\section{Bimolecular recovery with unequal interstitial and vacancy populations}

Let $I(t)$ and $V(t)$ be the number densities of self-interstitials and vacancies in a uniformly damaged layer. An interstitial and a vacancy annihilate each other on meeting, which restores a lattice atom to its site. The layer is well mixed and held at constant temperature, so the recombination rate per volume is $kIV$ with a constant $k>0$ of dimension volume per time. Clustering, thermal generation of pairs and loss to surfaces are left out of the model. The rate equations are
\begin{equation}
\frac{dI}{dt}=\frac{dV}{dt}=-kIV, \qquad I(0)=I_0,\quad V(0)=V_0>0 .
\label{eq:rate}
\end{equation}
The initial excess of interstitials is $d=I_0-V_0$, and $d>0$ unless the limit $d\to0$ is taken. Two abbreviations are used throughout:
\begin{equation}
x=kdt, \qquad \rho=\frac{V_0}{I_0}=1-\frac{d}{I_0}, \qquad 0<\rho<1 .
\label{eq:abbr}
\end{equation}

\subsection*{Problem 1. From two equations to one}

Show that the excess is conserved, and reduce the pair of rate equations to a single equation for $V$. Show also that $V$ stays positive and decreases.

\paragraph{Solution.}
Subtracting the two rate equations gives $d(I-V)/dt=0$. The difference therefore keeps its initial value,
\begin{equation}
I(t)-V(t)=d .
\label{eq:cons}
\end{equation}
Inserting $I=V+d$ into the equation for $V$ yields
\begin{equation}
\frac{dV}{dt}=-kV(V+d).
\label{eq:single}
\end{equation}
The right-hand side is a polynomial in $V$, so solutions through a given initial value are unique. The constant $V=0$ is one solution, and a solution that starts at $V_0>0$ cannot reach it at a finite time without violating uniqueness. Hence $V(t)>0$. Both factors $V$ and $V+d$ are then positive, the derivative is negative, and $V$ decreases.

\subsection*{Problem 2. The populations as functions of time}

Integrate the single equation and find $V(t)$ and $I(t)$.

\paragraph{Solution.}
Since $V(V+d)$ does not vanish, the variables can be separated. The partial fractions are
\begin{equation}
\frac{1}{V(V+d)}=\frac1d\left(\frac1V-\frac1{V+d}\right).
\end{equation}
Integration from time zero to $t$ gives
\begin{equation}
\ln\frac{V(t)}{V(t)+d}-\ln\frac{V_0}{I_0}=-kdt ,
\end{equation}
where $V_0+d=I_0$ was used. Exponentiation turns this into a statement about the ratio of the two populations,
\begin{equation}
\frac{V(t)}{I(t)}=\rho\,e^{-x}.
\label{eq:ratio}
\end{equation}
The ratio thus decays exponentially from the start, although neither population does. With $I=V+d$, Eq.~\eqref{eq:ratio} is linear in $V$: it reads $V(1-\rho e^{-x})=d\rho e^{-x}$. Solving it and multiplying numerator and denominator by $I_0e^{x}$ gives
\begin{equation}
V(t)=\frac{d\,V_0}{I_0e^{kdt}-V_0} .
\label{eq:V}
\end{equation}
Adding $d$ gives the interstitial population,
\begin{equation}
I(t)=\frac{d\,I_0}{I_0-V_0e^{-kdt}} .
\label{eq:I}
\end{equation}
At $t=0$ both denominators equal $d$, and the initial values are recovered.

\subsection*{Problem 3. The limit of equal populations}

Keep $V_0$, $k$ and $t$ fixed and let $d\to0$ in Eq.~\eqref{eq:V}. Compare the outcome with the direct solution for equal populations.

\paragraph{Solution.}
The denominator of Eq.~\eqref{eq:V} can be written as $d+I_0(e^{kdt}-1)$. Division of numerator and denominator by $d$ gives the equivalent form
\begin{equation}
V(t)=\frac{V_0}{1+I_0\,\dfrac{e^{kdt}-1}{d}} .
\label{eq:alt}
\end{equation}
As $d\to0$, the quotient $(e^{kdt}-1)/d$ tends to $kt$ and $I_0$ tends to $V_0$. Therefore
\begin{equation}
\lim_{d\to0}V(t)=\frac{V_0}{1+kV_0t} .
\label{eq:equal}
\end{equation}
For $d=0$ the single equation is $dV/dt=-kV^2$, or $d(1/V)/dt=k$. Its solution is $1/V=1/V_0+kt$, which is the same function. At times with $kV_0t\gg1$ it approaches $1/(kt)$, independent of the initial density.

\subsection*{Problem 4. The $1/t$ regime at finite excess}

Find bounds that compare $V(t)$ with $V_0/(1+kI_0t)$. Deduce when a $1/t$ decay appears although $d>0$.

\paragraph{Solution.}
For $x\ge0$ write $e^x-1=\int_0^x e^y\,dy$. The integrand lies between $1$ and $e^x$, so $x\le e^x-1\le xe^x$. With $a=kI_0t$, the second term in the denominator of Eq.~\eqref{eq:alt} lies between $a$ and $ae^x$. This gives
\begin{equation}
\frac{V_0}{1+ae^{x}}\le V(t)\le\frac{V_0}{1+a} .
\end{equation}
Because $1+ae^x\le e^x(1+a)$, the lower bound can be simplified, and
\begin{equation}
e^{-kdt}\,\frac{V_0}{1+kI_0t}\;\le\;V(t)\;\le\;\frac{V_0}{1+kI_0t} .
\label{eq:bounds}
\end{equation}
To isolate the $1/t$ law, multiply by $kI_0t/V_0$ and define
\begin{equation}
P(t)=\frac{kI_0t\,V(t)}{V_0}, \qquad
\frac{a\,e^{-x}}{1+a}\le P(t)\le\frac{a}{1+a} .
\label{eq:P}
\end{equation}
The decay follows $V=\rho/(kt)$ where $P$ is close to one. The bounds ensure this if $a\gg1$ and $x\ll1$, that is, in the window
\begin{equation}
\frac1{kI_0}\ll t\ll\frac1{kd} .
\label{eq:window}
\end{equation}
The two ends of the window have the ratio $I_0/d$, so the window requires $d\ll I_0$. A suitable time inside it is the geometric mean of the ends,
\begin{equation}
t_g=\frac1{k\sqrt{I_0d}},\qquad a=\sqrt{I_0/d},\qquad x=\sqrt{d/I_0}.
\label{eq:tg}
\end{equation}
As $d/I_0\to0$, both bounds on $P(t_g)$ tend to one, which proves that the $1/t$ regime exists in this limit.

The upper bound in Eq.~\eqref{eq:bounds} has a second consequence. For $t>0$ and $I_0>V_0$ it is smaller than $V_0/(1+kV_0t)$. At the same $V_0$ and $k$, an interstitial excess therefore speeds up the removal of vacancies.

\subsection*{Problem 5. The exponential regime and the passage to it}

Find the long-time form of $V(t)$. Follow the passage between the regimes through the slope $s=-d\ln V/d\ln t$, and find the time at which the vacancy density has fallen to the excess $d$.

\paragraph{Solution.}
Multiplying Eq.~\eqref{eq:V} by $e^{kdt}$ and letting $t\to\infty$ gives $dV_0/I_0$. The tail is therefore
\begin{equation}
V(t)\to\frac{d\,V_0}{I_0}\,e^{-kdt}\qquad (kdt\to\infty),
\label{eq:tail}
\end{equation}
in the sense that the ratio of the two sides tends to one. By Eq.~\eqref{eq:ratio} this ratio is $I(t)/d$ at every time, so the tail law holds to the degree that the interstitials have reached their final density.

The rate equation gives $-d\ln V/dt=kI$. The momentary decay rate falls from $kI_0$ to $kd$, and the slope on doubly logarithmic axes is
\begin{equation}
s=kI(t)\,t=\frac{x}{1-\rho e^{-x}} .
\label{eq:slope}
\end{equation}
A pure $1/t$ law has $s=1$, and a pure exponential of rate $kd$ has $s=x$. Differentiation yields
\begin{equation}
\frac{ds}{dx}=\frac{1-\rho(1+x)e^{-x}}{(1-\rho e^{-x})^2}>0 ,
\end{equation}
since $1+x\le e^x$ and $\rho<1$. The slope thus rises steadily from zero. For $\rho\to1$ at fixed $x$ it becomes $x/(1-e^{-x})$, which tends to one as $x\to0$. For large $x$ the difference $s-x$ tends to zero at any $\rho<1$. These two limits are the $1/t$ regime and the exponential regime.

If $V_0>d$, the vacancy density passes through $d$ at a time $t_c$. Setting $V=d$ in Eq.~\eqref{eq:V} gives $I_0e^{kdt_c}=2V_0$, hence
\begin{equation}
t_c=\frac1{kd}\ln\frac{2V_0}{I_0} .
\label{eq:tc}
\end{equation}
At this time $I=2d$, and the momentary decay rate is twice its final value. For $d/I_0\to0$ the product $kdt_c$ tends to $\ln2$, so the passage takes place on the time scale $1/(kd)$.

\subsection*{Problem 6. Time to a chosen residue, and what remains}

Find the time $t_f$ at which $V=fV_0$ with $0<f<1$. Find the corresponding time for equal populations with the same $V_0$, and the final densities for $d>0$.

\paragraph{Solution.}
Equation~\eqref{eq:V} with $V=fV_0$ gives $I_0e^{kdt_f}=V_0+d/f$, and so
\begin{equation}
t_f=\frac1{kd}\ln\frac{V_0+d/f}{I_0} .
\label{eq:tf}
\end{equation}
For equal populations, Eq.~\eqref{eq:equal} gives
\begin{equation}
t_f^{(0)}=\frac1{kV_0}\left(\frac1f-1\right).
\label{eq:tf0}
\end{equation}
As $f\to0$, the first time grows as $\ln(1/f)$ and the second as $1/f$. The vacancies vanish as $t\to\infty$, while $I\to d$ by Eq.~\eqref{eq:cons}. Each of the $V_0$ vacancies has removed one interstitial, and the surviving fraction of the interstitials is $d/I_0$.

\subsection*{Problem 7. Boron-implanted silicon with one excess interstitial per ion}

A boron dose of 1\,nm$^{-2}$ is spread uniformly over a silicon layer of thickness 100\,nm. Every boron atom occupies a lattice site before recovery begins and stays there. After this step an assumed number $\nu=$ 50 of vacancies per ion is left. The assumed recombination constant at the annealing temperature is $k=$ 1000\,nm$^3$\,s$^{-1}$. Find the initial densities, the course of recovery, the time to reach $f=$ 0.001, and the interstitial density that remains. The numerical results belong to this model.

\paragraph{Solution.}
\emph{Counting defects.} Suppose that an ion displaces $\nu+1$ silicon atoms. This creates $\nu+1$ interstitials and $\nu+1$ vacant sites. The boron atom fills one vacant site, which leaves $\nu$ vacancies and $\nu+1$ interstitials. The excess is one interstitial per ion. With the boron density $N$, equal to the dose divided by the thickness,
\begin{equation}
d=N,\qquad V_0=\nu N,\qquad I_0=(\nu+1)N .
\label{eq:plusone}
\end{equation}
The values are $N=$ 0.0100\,nm$^{-3}$, $V_0=$ 0.500\,nm$^{-3}$ and $I_0=$ 0.510\,nm$^{-3}$.

\emph{Course of recovery.} Insertion into Eq.~\eqref{eq:V} gives
\begin{equation}
\frac{V(t)}{N}=\frac{\nu}{(\nu+1)e^{kNt}-\nu},\qquad
\frac{I(t)}{N}=1+\frac{V(t)}{N}.
\label{eq:boron}
\end{equation}
The ends of the window in Eq.~\eqref{eq:window} are $1/(kI_0)=$ 1.96\,ms and $1/(kN)=$ 100\,ms. The densities and the slope of Eq.~\eqref{eq:slope} develop as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ms) & $V/N$ & $I/N$ & $s$ \\
\hline
1 & 33.1 & 34.1 & 0.341 \\
10 & 7.86 & 8.86 & 0.886 \\
100 & 0.564 & 1.56 & 1.56 \\
400 & 0.0183 & 1.02 & 4.07 \\
\hline
\end{tabular}
\end{center}

The slope passes through one between the second and third rows. At the geometric mean $t_g=$ 14.0\,ms the quantity $P$ of Eq.~\eqref{eq:P} is 0.824, between its bounds 0.763 and 0.877. Its distance from one measures the departure from the law $\rho/(kt)$ at this finite ratio $I_0/d=\nu+1$. The vacancy density falls to the boron density at $t_c=$ 67.3\,ms, according to Eq.~\eqref{eq:tc}. In the last row $I/N$ is the factor by which $V$ exceeds the exponential tail of Eq.~\eqref{eq:tail}.

The vacancy density at first stays close to the curve for equal populations, then falls below it and joins the exponential tail after $1/(kN)$. Plotted is $V/N$ from Eq.~\eqref{eq:boron} on doubly logarithmic axes, together with Eq.~\eqref{eq:equal} for the same $V_0$ and the tail of Eq.~\eqref{eq:tail}, all at $\nu=$ 50, $k=$ 1000\,nm$^3$\,s$^{-1}$ and $N=$ 0.0100\,nm$^{-3}$. The vertical lines mark the two ends of the window in Eq.~\eqref{eq:window}.

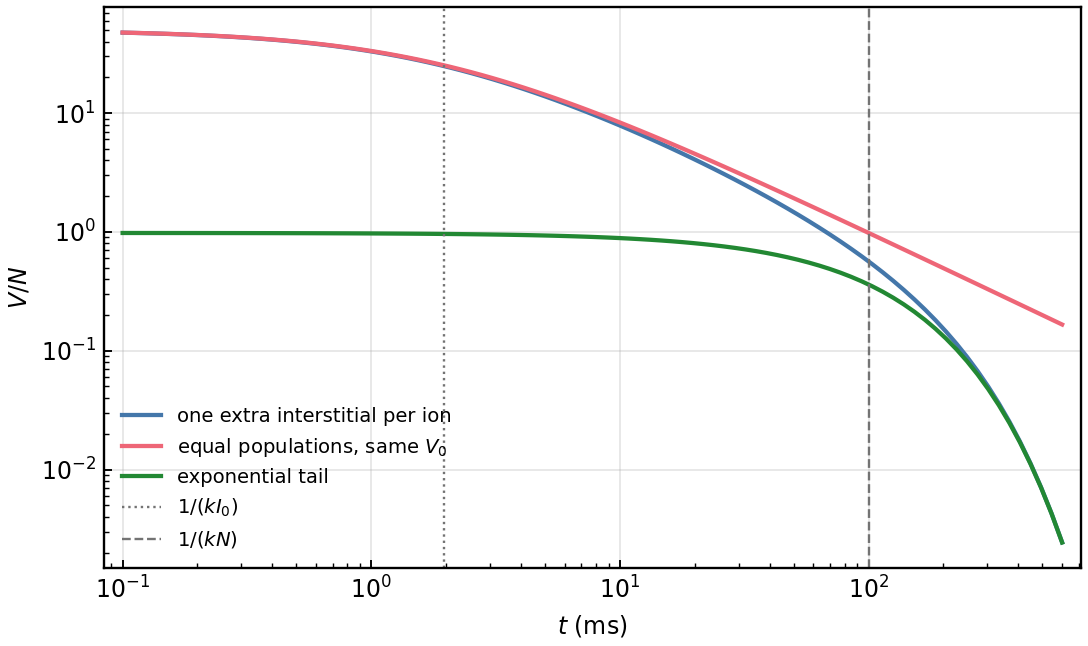

\emph{Time to the chosen residue.} For the densities of Eq.~\eqref{eq:plusone}, Eq.~\eqref{eq:tf} becomes
\begin{equation}
t_f=\frac1{kN}\ln\frac{\nu+1/f}{\nu+1} .
\end{equation}
This gives $t_f=$ 0.302\,s. Equal populations with the same $V_0$ and $k$ would need $t_f^{(0)}=$ 2.00\,s, longer by a factor of 6.61. The one extra interstitial per ion supplies partners for the last vacancies and replaces the slow $1/t$ decay by an exponential one.

\emph{What remains.} As $t\to\infty$ the vacancies disappear and the interstitial density tends to $N$. The surviving fraction of the initial interstitials is $1/(\nu+1)$, or 1.96\,\%. Multiplied by the layer thickness, the remaining density gives 1 interstitials per nm$^2$, equal to the implanted dose. This final value depends on neither $\nu$ nor $k$: these parameters set the course of recovery, while the site balance sets its end.